# Tafel current distribution in a plated through-hole

**Problem.** Copper is plated on the wall of a cylindrical hole of radius $a$ and length $L$, open at both ends to an electrolyte of conductivity $\kappa$. The electrolyte is not depleted, and the deposition follows a Tafel law with slope $b$ per e-fold of current. The current density averaged over the wall of the hole is $i_{\mathrm{avg}}$. Show that the current densities at the mouth and at the centre of the hole are in the ratio

$$
\frac{i_{\mathrm{mouth}}}{i_{\mathrm{centre}}}=\frac{1}{\cos^2\theta},
\qquad
\theta\tan\theta=\frac{i_{\mathrm{avg}}L^2}{4\kappa ab},
\qquad 0<\theta<\frac{\pi}{2}.
$$

Find the largest mean current density that keeps this ratio below a prescribed limit, and evaluate the results for a board 3 mm thick with holes 0.25 mm in diameter.

## 1. Premises and conventions

The axial coordinate $x$ is measured from the midplane of the board, so that the centre of the hole is at $x=0$ and the mouths are at $x=\pm L/2$. The distance from the axis is $r$. A prime denotes $d/dx$. The local current density $i(x)$ is the current per unit area of wall, counted positive for deposition, that is, when positive charge passes from the solution into the metal.

**P1. Geometry.** The hole is a right circular cylinder, and all fields are steady and symmetric about its axis. The radius $a$ is held fixed: the narrowing of the hole by the deposit is left out of the model.

**P2. Electrolyte.** The solution is electrically neutral and is renewed fast enough to keep its composition uniform up to the wall. Uniform composition means that there is no diffusion current and that $\kappa$ is constant. Neutrality means that flow of the liquid carries no net charge. The current density in the solution therefore obeys Ohm's law, $\mathbf j=-\kappa\nabla\phi$, where $\phi$ is the potential of the solution.

**P3. Metal.** The wall is covered by a continuous metal layer at one potential $\phi_{\mathrm M}$.

**P4. Kinetics.** The whole wall current goes into the reaction $\mathrm{Cu^{2+}+2e^-\to Cu}$. Let $U$ be the equilibrium value of the metal potential minus the solution potential. The cathodic overpotential is defined as

$$
\eta(x)=U-\left[\phi_{\mathrm M}-\phi(a,x)\right],
$$

so that it is positive during deposition. The rate follows the cathodic Tafel law, with no reverse reaction:

$$
i=i_0\exp(\eta/b). \tag{1}
$$

The exchange current density $i_0$, the slope $b$ and the potential $U$ have the same values all along the wall. A rise of $\eta$ by $b$ multiplies the current by $e$, so the slope per decade is $b\ln 10$.

**P5. Slender hole.** The hole is long compared with its radius. In the rate law, the solution potential at the wall is replaced by its mean over the cross-section,

$$
\bar\phi(x)=\frac{2}{a^2}\int_0^a\phi(r,x)\,r\,dr .
$$

**P6. Equal mouths.** The two faces of the board are driven alike, so that $\bar\phi(-L/2)=\bar\phi(L/2)$.

**P7. Prescribed current.** The given quantity is the mean over the wall of the hole,

$$
i_{\mathrm{avg}}=\frac1L\int_{-L/2}^{L/2}i(x)\,dx>0. \tag{2}
$$

The current to the flat faces of the board is not part of this mean. The two current densities to be compared are $i_{\mathrm{centre}}=i(0)$ and $i_{\mathrm{mouth}}=i(\pm L/2)$, both on the wall of the hole.

## 2. Derivation

### Step 1. Charge balance

In the steady state charge conservation requires $\nabla\cdot\mathbf j=0$. With the constant conductivity of P2 and the axial symmetry of P1 this is Laplace's equation,

$$
\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac{\partial^2\phi}{\partial x^2}=0. \tag{3}
$$

The current that leaves the solution radially at the wall is the deposition current:

$$
i(x)=-\kappa\left.\frac{\partial\phi}{\partial r}\right|_{r=a}. \tag{4}
$$

Multiply (3) by $2r/a^2$ and integrate from $r=0$ to $r=a$. The first term is a total derivative, and $r\,\partial\phi/\partial r$ vanishes on the axis. In the second term the integration over $r$ can be exchanged with the derivatives in $x$, because $a$ is constant. Hence

$$
\frac2a\left.\frac{\partial\phi}{\partial r}\right|_{r=a}+\bar\phi''=0,
$$

and with (4)

$$
\bar\phi''=\frac{2i}{\kappa a}. \tag{5}
$$

The total current along the hole in the $+x$ direction is $I(x)=-\pi a^2\kappa\,\bar\phi'$. In terms of it, (5) reads $I'=-2\pi a\,i$: over a length $dx$ the axial current falls by the amount delivered to the wall area $2\pi a\,dx$. The factor $2/a$ in (5) is thus the ratio of the perimeter of the hole to its cross-section.

### Step 2. The equation for the overpotential

By P5 the overpotential is $\eta=U-\phi_{\mathrm M}+\bar\phi$. Both $U$ and $\phi_{\mathrm M}$ are constant, by P4 and P3, so $\eta$ and $\bar\phi$ have the same derivatives. Inserting (1) into (5) gives

$$
\eta''=\frac{2i_0}{\kappa a}\exp(\eta/b),
\qquad \eta(-L/2)=\eta(L/2), \tag{6}
$$

where the boundary condition is P6.

### Step 3. Symmetry about the midplane

Suppose that $\eta_1$ and $\eta_2$ both solve the differential equation in (6) and have the same values at the mouths. Let $i_1$ and $i_2$ be their current densities. The difference $u=\eta_1-\eta_2$ vanishes at both ends and obeys $u''=2(i_1-i_2)/(\kappa a)$. Multiply by $u$ and integrate by parts over the length of the hole. The boundary term is zero, which leaves

$$
-\int_{-L/2}^{L/2}(u')^2\,dx=\frac{2}{\kappa a}\int_{-L/2}^{L/2}(\eta_1-\eta_2)(i_1-i_2)\,dx .
$$

The left side cannot be positive. The right side cannot be negative, because by (1) the current increases with the overpotential, so that $i_1-i_2$ has the sign of $\eta_1-\eta_2$. Both sides are therefore zero. Then $u'=0$, and the end values give $u=0$. A given mouth overpotential admits at most one solution.

If $\eta(x)$ solves (6), its mirror image $\eta(-x)$ solves it too, with the same end values. The two must coincide, so $\eta$ is an even function and

$$
\eta'(0)=0. \tag{7}
$$

Equation (6) also shows that $\eta''>0$. The slope $\eta'$ is therefore positive for $x>0$. The overpotential and the current density are lowest at the centre and rise steadily toward each mouth. It is enough to solve the problem for $0\le x\le L/2$.

### Step 4. Reduced variables

Let $\eta_{\mathrm c}=\eta(0)$, so that $i_{\mathrm{centre}}=i_0\exp(\eta_{\mathrm c}/b)$. Define the reduced overpotential $w$ and the positive inverse length $k$ by

$$
w=\frac{\eta-\eta_{\mathrm c}}{b},
\qquad
k^2=\frac{i_{\mathrm{centre}}}{\kappa ab}. \tag{8}
$$

The Tafel law becomes $i=i_{\mathrm{centre}}\,e^{w}$. Dividing (6) by $b$ and using (7) gives

$$
w''=2k^2e^{w},\qquad w(0)=0,\qquad w'(0)=0. \tag{9}
$$

At this stage $k$ is unknown, since it contains $i_{\mathrm{centre}}$. It will be fixed by the prescribed mean current in Step 7.

### Step 5. First integration

Multiply (9) by $2w'$. Both sides become derivatives:

$$
\frac{d}{dx}(w')^2=4k^2\frac{d}{dx}e^{w}.
$$

Integrate from the centre, where $w'=0$ and $e^w=1$:

$$
(w')^2=4k^2\left(e^{w}-1\right).
$$

By Step 3 both $w$ and $w'$ are positive for $x>0$. This selects the positive root and excludes the constant $w=0$, which satisfies the integrated equation but not (9). Thus

$$
w'=2k\sqrt{e^{w}-1}\qquad(x>0). \tag{10}
$$

### Step 6. Second integration

Substitute $s=\sqrt{e^w-1}$. Then $e^w=1+s^2$ and $w'=2ss'/(1+s^2)$, and (10) becomes

$$
\frac{2ss'}{1+s^2}=2ks .
$$

Since $s>0$ for $x>0$, the factor $2s$ can be cancelled, giving $s'/(1+s^2)=k$. With $s(0)=0$ the integral is $\arctan s=kx$, that is, $s=\tan kx$. It follows that $e^w=1+\tan^2kx=1/\cos^2kx$, and

$$
i(x)=\frac{i_{\mathrm{centre}}}{\cos^2kx},
\qquad
\eta(x)=\eta_{\mathrm c}-2b\ln\cos kx. \tag{11}
$$

Both expressions are even in $x$, so they hold in the whole hole. As a check, $w=-2\ln\cos kx$ has $w'=2k\tan kx$ and $w''=2k^2/\cos^2kx=2k^2e^w$, which is (9).

Now define

$$
\theta=\frac{kL}{2}.
$$

At the mouth $\theta=\arctan s$ with $s$ finite and positive, so $0<\theta<\pi/2$. A value of $\pi/2$ or more would make the current density (11) diverge on the wall and the total current infinite. Setting $x=L/2$ in (11) gives

$$
i_{\mathrm{mouth}}=\frac{i_{\mathrm{centre}}}{\cos^2\theta}. \tag{12}
$$

### Step 7. The mean current fixes θ

Insert (11) into (2). The antiderivative of $1/\cos^2kx$ is $(\tan kx)/k$, so

$$
i_{\mathrm{avg}}=\frac{i_{\mathrm{centre}}}{L}\cdot\frac{2\tan(kL/2)}{k}
=i_{\mathrm{centre}}\,\frac{\tan\theta}{\theta}. \tag{13}
$$

A second relation between $i_{\mathrm{centre}}$ and $\theta$ comes from the definition (8) with $k=2\theta/L$:

$$
i_{\mathrm{centre}}=i_{\mathrm s}\,\theta^2,
\qquad
i_{\mathrm s}\equiv\frac{4\kappa ab}{L^2}. \tag{14}
$$

The scale $i_{\mathrm s}$ is a conductivity times a voltage divided by a length, which is a current density. Substituting (14) into (13) eliminates the unknown centre current:

$$
\theta\tan\theta=\frac{i_{\mathrm{avg}}}{i_{\mathrm s}}=\frac{i_{\mathrm{avg}}L^2}{4\kappa ab}\equiv\Lambda. \tag{15}
$$

### Step 8. Existence and uniqueness of the root

The function $f(\theta)=\theta\tan\theta$ is continuous on $0\le\theta<\pi/2$. It starts from $f(0)=0$ and grows without bound as $\theta\to\pi/2$. Its derivative,

$$
f'(\theta)=\tan\theta+\frac{\theta}{\cos^2\theta},
$$

taken here with respect to $\theta$, is positive inside the interval. For each $\Lambda>0$, equation (15) therefore has one root in the interval and no other. That root determines $i_{\mathrm{centre}}$ by (14) and the whole profile by (11), and the profile satisfies (2) and (6).

### Result

Under premises P1 to P7, equations (12) and (15) give

$$
\boxed{\;R\equiv\frac{i_{\mathrm{mouth}}}{i_{\mathrm{centre}}}=\frac{1}{\cos^2\theta},
\qquad
\theta\tan\theta=\frac{i_{\mathrm{avg}}L^2}{4\kappa ab},
\qquad 0<\theta<\frac{\pi}{2}\;} \tag{16}
$$

By (11) and (13), the distribution along the wall is

$$
\frac{i(x)}{i_{\mathrm{avg}}}=\frac{\theta}{\tan\theta}\,\frac{1}{\cos^2(2\theta x/L)}. \tag{17}
$$

The exchange current density appears in neither (16) nor (17). It sets the level of the overpotential, through $\eta_{\mathrm c}=b\ln(i_{\mathrm{centre}}/i_0)$, and has no influence on the shape of the distribution at a given mean current.

## 3. Consequences

### Meaning of Λ

If the wall current were uniform and equal to $i_{\mathrm{avg}}$, two integrations of (5) from the centre would give a potential difference $i_{\mathrm{avg}}x^2/(\kappa a)$. At the mouth this is $i_{\mathrm{avg}}L^2/(4\kappa a)=b\Lambda$. The group $\Lambda$ is therefore the ohmic drop for a uniform current, measured in units of the Tafel slope. The drop for the actual distribution follows from (11):

$$
\Delta\eta=\eta(L/2)-\eta_{\mathrm c}=-2b\ln\cos\theta=b\ln R. \tag{18}
$$

Since $\theta$ increases with $\Lambda$ and $R$ increases with $\theta$, the distribution becomes less uniform when the current or the length is raised, and more uniform when the conductivity, the radius or the Tafel slope is raised. The geometry enters through $L^2/a$. Of two holes with the same aspect ratio $L/(2a)$, plated under the same conditions, the longer has the larger $R$.

### Small and large Λ

Using $1/\cos^2\theta=1+\tan^2\theta$ and $\tan\theta=\Lambda/\theta$, write the result as

$$
R=1+\frac{\Lambda^2}{\theta^2}. \tag{19}
$$

Because $\tan\theta>\theta$, equation (15) gives $\theta^2<\Lambda$, and hence $R>1+\Lambda$ for every $\Lambda>0$.

For small $\Lambda$, the expansion $\theta\tan\theta=\theta^2+\theta^4/3+O(\theta^6)$ inverts to $\theta^2=\Lambda-\Lambda^2/3+O(\Lambda^3)$. Then (19) gives

$$
R=1+\Lambda+\frac{\Lambda^2}{3}+O(\Lambda^3).
$$

For large $\Lambda$, put $\theta=\pi/2-\varepsilon$. Equation (15) becomes $\Lambda=(\pi/2-\varepsilon)\cot\varepsilon=\pi/(2\varepsilon)-1+O(\varepsilon)$, so that $1/\varepsilon=2(\Lambda+1)/\pi+O(1/\Lambda)$. Since $R=1/\sin^2\varepsilon=1/\varepsilon^2+O(1)$,

$$
R=\frac{4(\Lambda+1)^2}{\pi^2}+O(1).
$$

### A ceiling on the centre current

Equation (14) and the bound $\theta<\pi/2$ imply

$$
i_{\mathrm{centre}}<\frac{\pi^2\kappa ab}{L^2}. \tag{20}
$$

The centre current approaches this value as the mean current grows without bound. The ceiling is ohmic in origin, since the model contains no depletion. The mouth current has no such bound. Multiplying (19) by $i_{\mathrm{centre}}=i_{\mathrm s}\theta^2$ gives

$$
i_{\mathrm{mouth}}=i_{\mathrm{centre}}+\Lambda\,i_{\mathrm{avg}}. \tag{21}
$$

### Thickness and the largest admissible current

By Faraday's law and P4, a deposit of uniform molar volume $V_{\mathrm m}$ reaches the thickness $h=V_{\mathrm m}\,i\,t/(2F)$ in a time $t$, where $F$ is the Faraday constant. With the fixed geometry of P1, the thickness profile is that of (17), and $R$ is also the ratio of the thickness at the mouth to that at the centre.

Suppose that $R$ must not exceed a limit $R_*>1$. At the limit $\tan\theta_*=\sqrt{R_*-1}$. Since $R$ increases with $\Lambda$, the requirement is equivalent to

$$
i_{\mathrm{avg}}\le\frac{4\kappa ab}{L^2}\,\Lambda_*,
\qquad
\Lambda_*=\sqrt{R_*-1}\,\arctan\sqrt{R_*-1}. \tag{22}
$$

### The small parameter behind P5

The radial variation of the potential is estimated by one iteration of (3), in which $\partial^2\phi/\partial x^2$ is replaced by its cross-sectional mean (5). Two integrations in $r$, with $\phi$ regular on the axis, give

$$
\phi(r,x)=\phi(0,x)-\frac{i\,r^2}{2\kappa a},
$$

which satisfies the wall condition (4). The mean of $r^2$ over the section is $a^2/2$, so the potential at the wall lies below $\bar\phi$ by $ia/(4\kappa)$. By (1), this shift corresponds to a factor $e^{-\delta}$ in the local rate, with $\delta=ia/(4\kappa b)$. The estimate is largest at the mouth, where (12) and (14) give

$$
\delta_{\mathrm{mouth}}=\left(\frac{a\,\theta}{L\cos\theta}\right)^2. \tag{23}
$$

The solution is consistent with P5, to this order, when $\delta_{\mathrm{mouth}}\ll1$.

## 4. Numerical illustration

**Data.** The board is $L$ = 3 mm thick and the holes are 0.25 mm in diameter, so $a$ = 0.125 mm and the aspect ratio is 12. The low-acid copper bath is represented by a model electrolyte that obeys P2 and P4, with an assumed conductivity $\kappa$ = 10 S/m and an assumed Tafel slope $b$ = 50 mV per e-fold, or 115 mV per decade. The results below belong to this model. The mean current density on the wall is set to $i_{\mathrm{avg}}$ = 5 mA/cm², which is a current $2\pi aL\,i_{\mathrm{avg}}$ of 0.118 mA per hole.

**Scale and dimensionless group.** From (14), $i_{\mathrm s}$ = 2.78 mA/cm². From (15), $\Lambda$ = 1.80.

**Root.** At $\theta=\pi/3$ the function $f$ has the value $\pi/\sqrt3$ = 1.814, which is above $\Lambda$. The root is therefore below $\pi/3$, and $R<4$. One Newton step from that point,

$$
\theta\approx\frac{\pi}{3}-\frac{\pi/\sqrt3-\Lambda}{\sqrt3+4\pi/3},
$$

gives 1.045. Numerical solution of (15) gives $\theta$ = 1.045 rad, with $\cos\theta$ = 0.5020.

**Ratio.** By (16),

**$i_{\mathrm{mouth}}/i_{\mathrm{centre}}$ = 3.97.**

The deposit at the centre has 25.2 % of the thickness at the mouth. By (18), the overpotential at the centre is 68.9 mV lower than at the mouth.

**Profile.** Equations (11) and (17) give the following values, which are the same in both halves of the hole.

| $2x/L$ | $x$ (mm) | $\eta-\eta_{\mathrm c}$ (mV) | $i$ (mA/cm²) | $i/i_{\mathrm{avg}}$ |
|---|---|---|---|---|
| 0 | 0 | 0 | 3.03 | 0.607 |
| 1/4 | 0.375 | 3.45 | 3.25 | 0.650 |
| 1/2 | 0.750 | 14.3 | 4.04 | 0.808 |
| 3/4 | 1.125 | 34.5 | 6.04 | 1.21 |
| 1 | 1.500 | 68.9 | 12.0 | 2.41 |

**Checks.** The difference between the mouth and centre current densities is 9 mA/cm², equal to $\Lambda\,i_{\mathrm{avg}}$ as (21) requires. The centre value lies below the ceiling (20), which is 6.85 mA/cm². The radial parameter (23) is $\delta_{\mathrm{mouth}}$ = 0.0075, less than one hundredth, so the solution passes the consistency test for P5.

**Admissible current.** For a prescribed limit $R_*$ = 1.5, equation (22) gives $\theta_*$ = 0.615 rad and $\Lambda_*$ = 0.435. In the same model electrolyte the mean current density must then not exceed **1.21 mA/cm²**. By (14) the centre current is proportional to $\theta^2$, so plating at this limit lengthens the time needed for a given thickness at the centre by the factor $(\theta/\theta_*)^2$ = 2.88.

The plot below shows the ratio $R$ from (16) against $\Lambda$, the only parameter on which it depends, together with its forms for small and large $\Lambda$. The full curve crosses the limit $R_*$ = 1.5 at $\Lambda_*$ = 0.435 and reaches 3.97 at the value $\Lambda$ = 1.80 of the worked example. The expansion for small $\Lambda$ is still close there, giving 3.88, while the form for large $\Lambda$ becomes the better approximation toward the right of the plot.

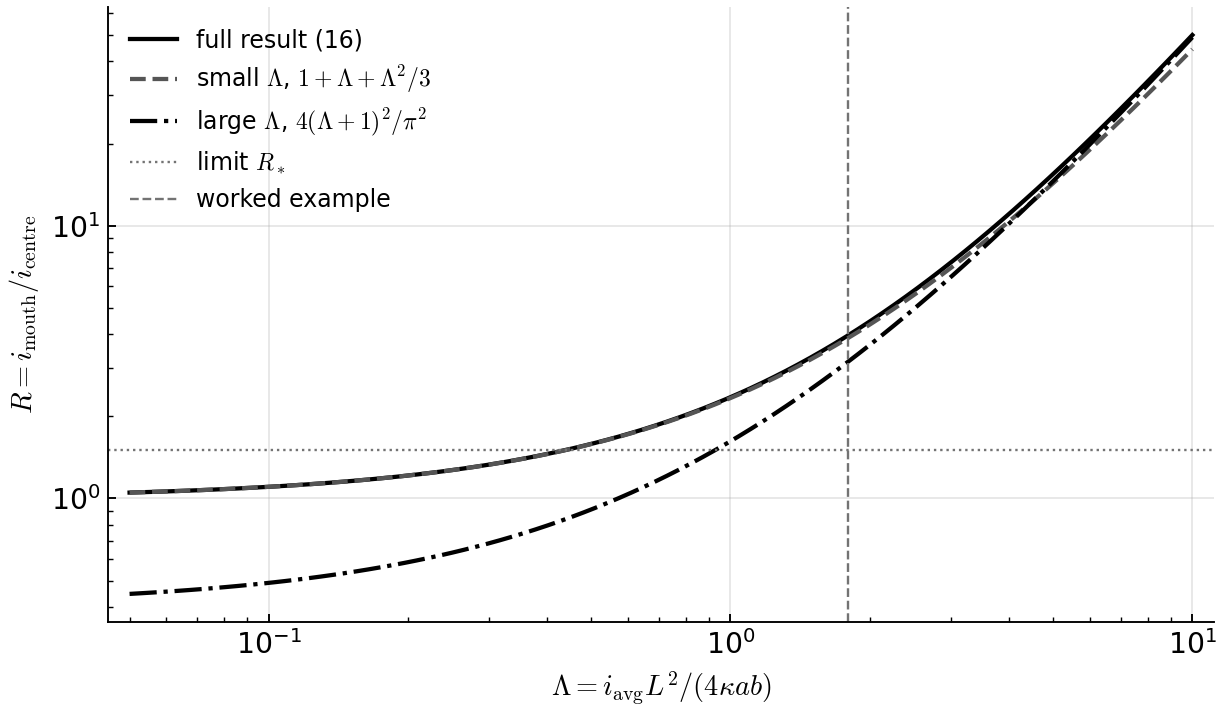

